# First ion attachment to a copper particle of 50 nm in ionised nitrogen

## Problem

A neutral, isolated copper sphere of diameter 50 nm is suspended in nitrogen at 1 atm and 300 K. An upstream field has removed the electrons, so the gas carries singly charged positive ions at a uniform number density $n_\infty$ far from the sphere.

| Quantity | Value | Status |
|---|---|---|
| particle diameter, $2a$ | 50 nm | given |
| temperature, $T$ | 300 K | given |
| ion density, $n_\infty$ | 10⁶ cm⁻³ | given |
| exposure time, $t$ | 0.5 s | given |
| ion mobility at this gas pressure, $\mu$ | 2 cm² V⁻¹ s⁻¹ | assumed |
| ion mass, $m$ | 56 amu | assumed |

Use the following model.

- The sphere is a perfect conductor, the gas has relative permittivity 1, and the mutual repulsion of the ions is left out.
- Outside a limiting sphere of radius $R$, concentric with the particle, the ions drift and diffuse in a steady state. The Einstein relation $D=\mu kT/e$ holds.
- Inside $R$ the ions move without collisions. Those that enter have the velocity distribution of a Maxwellian gas of density $n(R)$. An ion that touches the metal attaches.
- The limiting radius is set by the convention $R=a+\lambda$ with $\lambda=3D/c$, where $c=\sqrt{8kT/\pi m}$ is the mean thermal speed.

The attachment coefficient $\beta$ is defined by $I=\beta n_\infty$, where $I$ is the number of ions that attach to one neutral particle per unit time.

**(a)** Derive $\beta$ in terms of $R$, $D$, $c$, the ion's potential energy $V(r)$ and the probability $g$ that an ion entering the limiting sphere is captured.

**(b)** Find $V(r)$ and derive $g$.

**(c)** Evaluate $\beta$, and compare it with the value obtained when the image force is switched off.

**(d)** Find the fraction of particles that are still neutral after the exposure time.

## Solution

Intermediate values are printed rounded and carried unrounded.

### (a) Matching the two regions

Take $V(\infty)=0$ and count the inward current as positive. In the outer region, diffusion and drift together carry

$$I=4\pi r^2D\left(\frac{dn}{dr}+\frac{n}{kT}\frac{dV}{dr}\right)=4\pi r^2D\,e^{-V/kT}\,\frac{d}{dr}\left(n\,e^{V/kT}\right).$$

In the steady state $I$ does not depend on $r$. Dividing by $4\pi r^2D\,e^{-V/kT}$ and integrating from $R$ to infinity gives

$$n_\infty-n(R)\,e^{V(R)/kT}=\frac{IJ}{4\pi D},\qquad J=\int_R^\infty\frac{e^{V(r)/kT}}{r^2}\,dr .$$

In a Maxwellian gas the one-way flux through a surface is $nc/4$. The area $4\pi R^2$ therefore admits $\pi R^2c\,n(R)$ ions per unit time, of which the fraction $g$ is captured:

$$I=g\pi R^2c\,n(R).$$

Eliminating $n(R)$ gives

$$\boxed{\beta=\frac{A}{1+\dfrac{AJ}{4\pi D}},\qquad A=g\pi R^2c\,e^{-V(R)/kT}}$$

Equivalently, $1/\beta=1/A+J/(4\pi D)$: a kinetic and a diffusive resistance act in series.

### (b) Potential energy and capture probability

**Image potential.** An ion of charge $e$ at distance $r$ from the centre of a neutral conducting sphere is acted on by two image charges: $-ea/r$ at distance $a^2/r$ from the centre, and $+ea/r$ at the centre. The outward force is

$$F=\frac{e^2}{4\pi\varepsilon_0}\left[\frac{a}{r^3}-\frac{ar}{(r^2-a^2)^2}\right].$$

Integrating from $r$ to infinity gives

$$V(r)=\int_r^\infty F\,dr'=-\frac{e^2}{4\pi\varepsilon_0}\,\frac{a^3}{2r^2(r^2-a^2)} .$$

Define the dimensionless quantities

$$\Lambda=\frac{e^2}{4\pi\varepsilon_0akT},\quad s=\frac ra,\quad S=\frac Ra,\quad Y=S^2-1,\quad v=-\frac{V(R)}{kT}=\frac{\Lambda}{2S^2Y}.$$

**Condition for capture.** Let an ion enter at $R$ with kinetic energy $xkT$, at an angle $\theta$ to the inward normal, and put $b=R\sin\theta$. Conservation of energy and angular momentum gives its radial kinetic energy at $r$, in units of $kT$:

$$x-v+\frac{\Lambda}{2s^2(s^2-1)}-\frac{xb^2}{r^2}.$$

The ion reaches the metal if this stays positive for all $a<r<R$. Multiply by $s^2$ and write $y=s^2-1$ and $w=x-v$. The condition becomes

$$\frac{xb^2}{a^2}<f(y),\qquad f(y)=w(1+y)+\frac{\Lambda}{2y},\qquad 0<y<Y .$$

The derivative $f'(y)=w-\Lambda/(2y^2)$ separates two cases at $w_0=\Lambda/(2Y^2)$, that is, at $x_0=v+w_0$.

- For $x\le x_0$, $f$ decreases over the whole interval towards $f(Y)=xS^2$. Every $b<R$ satisfies the condition, so every entering ion is captured.
- For $x>x_0$, $f$ has its minimum at $y=\sqrt{\Lambda/(2w)}<Y$. The largest captured $b$ obeys

$$\frac{xb_m^2}{a^2}=w+\sqrt{2\Lambda w}.$$

**Average over the entering ions.** Their angles are distributed as $2\sin\theta\cos\theta\,d\theta$, so the fraction with $b<b_m$ is $b_m^2/R^2$. Their energies are distributed independently as $x\,e^{-x}dx$. Hence

$$g=\int_0^{x_0}x\,e^{-x}dx+\frac{e^{-v}}{S^2}\int_{w_0}^\infty\left(w+\sqrt{2\Lambda w}\right)e^{-w}dw .$$

The first integral is $1-(1+x_0)e^{-x_0}$. The second, with $\sqrt{2\Lambda w_0}=\Lambda/Y$, is

$$\left(1+w_0+\frac{\Lambda}{Y}\right)e^{-w_0}+\sqrt{\frac{\pi\Lambda}{2}}\;\mathrm{erfc}\sqrt{w_0}.$$

The definitions also give $S^2x_0=w_0+\Lambda/Y$, so the terms in $x_0e^{-x_0}$ cancel:

$$\boxed{g=1-\left(1-\frac1{S^2}\right)e^{-x_0}+\frac{e^{-v}}{S^2}\sqrt{\frac{\pi\Lambda}{2}}\;\mathrm{erfc}\sqrt{w_0}}$$

For $\Lambda\to0$ this reduces to $g=1/S^2=a^2/R^2$, the capture probability for straight paths.

### (c) Numerical evaluation

**Transport data.** With $kT/e$ = 0.0259 V,

- $D=\mu kT/e$ = (2 cm² V⁻¹ s⁻¹)(0.0259 V) = 0.0517 cm² s⁻¹
- $c=\sqrt{8kT/\pi m}$ = 337 m s⁻¹
- $\lambda=3D/c$ = 46.1 nm
- $R=a+\lambda$ = 25 nm + 46.1 nm = 71.1 nm

**Capture probability.** The dimensionless quantities are

- $S$ = 2.84 and $Y$ = 7.08
- $\Lambda$ = 2.23
- $v$ = 0.0195, $w_0$ = 0.0222 and $x_0$ = 0.0417

They give $g$ = 0.349.

**Kinetic term.** Since $-V(R)/kT=v$,

$$A=g\pi R^2c\,e^{v}$$

= 0.349 × π × (7.11 × 10⁻⁶ cm)² × (3.37 × 10⁴ cm s⁻¹) × 1.02 = 1.90 × 10⁻⁶ cm³ s⁻¹.

**Diffusive term.** The substitution $u=a/r$ makes the range of integration finite:

$$J=\frac1a\int_0^{1/S}\exp\left[-\frac{\Lambda u^4}{2(1-u^2)}\right]du .$$

Numerical integration gives 0.351 for the integral. Division by $a$ = 2.50 × 10⁻⁶ cm yields $J$ = 1.40 × 10⁵ cm⁻¹, and therefore

$4\pi D/J$ = 4.63 × 10⁻⁶ cm³ s⁻¹.

**Attachment coefficient.** The dimensionless ratio $AJ/(4\pi D)$ is 0.410, so

$\beta$ = (1.90 × 10⁻⁶ cm³ s⁻¹)/(1 + 0.410) = **1.35 × 10⁻⁶ cm³ s⁻¹**.

The ratio is below 1, so the kinetic resistance $1/A$ is the larger of the two. Diffusion supplies the fraction 0.291 of the total resistance. The ion density at the limiting sphere follows from $n(R)/n_\infty=\beta/(g\pi R^2c)$ = 0.723.

**Image force switched off.** With $V=0$ one has $g=a^2/R^2$, $A_0=\pi a^2c$ and $J_0=1/R$, so

$$\beta_0=\frac{\pi a^2c}{1+\dfrac{a^2c}{4DR}}$$

= 5.78 × 10⁻⁷ cm³ s⁻¹. In this model the image force multiplies the attachment coefficient by $\beta/\beta_0$ = 2.33.

How does the effect of the image force depend on the size of the particle? The figure shows $\beta$ and $\beta_0$ against the diameter $2a$, with the temperature held at 300 K, the ion mobility at 2 cm² V⁻¹ s⁻¹ and the ion mass at 56 amu. Both coefficients rise with the diameter, and the gap between them is widest for the smallest particles and nearly closes for the largest.

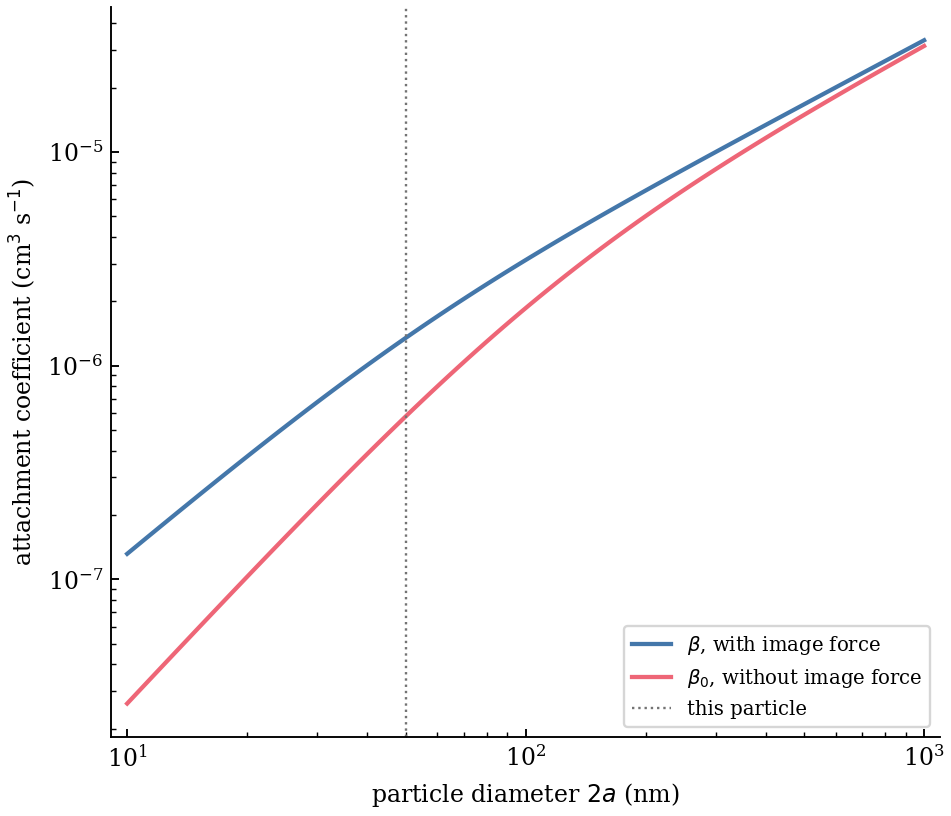

### (d) Fraction still neutral

Let $P(t)$ be the fraction of particles that have received no ion, with $P(0)=1$. The particles are taken to be so dilute that $n_\infty$ stays constant, and $\beta$ is given its steady-state value from the start. Then

$$\frac{dP}{dt}=-\beta n_\infty P,\qquad P(t)=e^{-\beta n_\infty t}.$$

The attachment rate per neutral particle is

$\beta n_\infty$ = (1.35 × 10⁻⁶ cm³ s⁻¹)(10⁶ cm⁻³) = 1.35 s⁻¹.

After 0.5 s the exponent is $\beta n_\infty t$ = 0.674, and

$P$ = **0.510**.

The remaining fraction, 0.490, has received at least one ion.

## Results

| Quantity | Model value |
|---|---|
| capture probability $g$ | 0.349 |
| attachment coefficient $\beta$ | 1.35 × 10⁻⁶ cm³ s⁻¹ |
| ratio $\beta/\beta_0$ | 2.33 |
| neutral fraction after 0.5 s | 0.510 |

These values belong to the model ion with the assumed mobility and mass, and to the stated choice of $R$.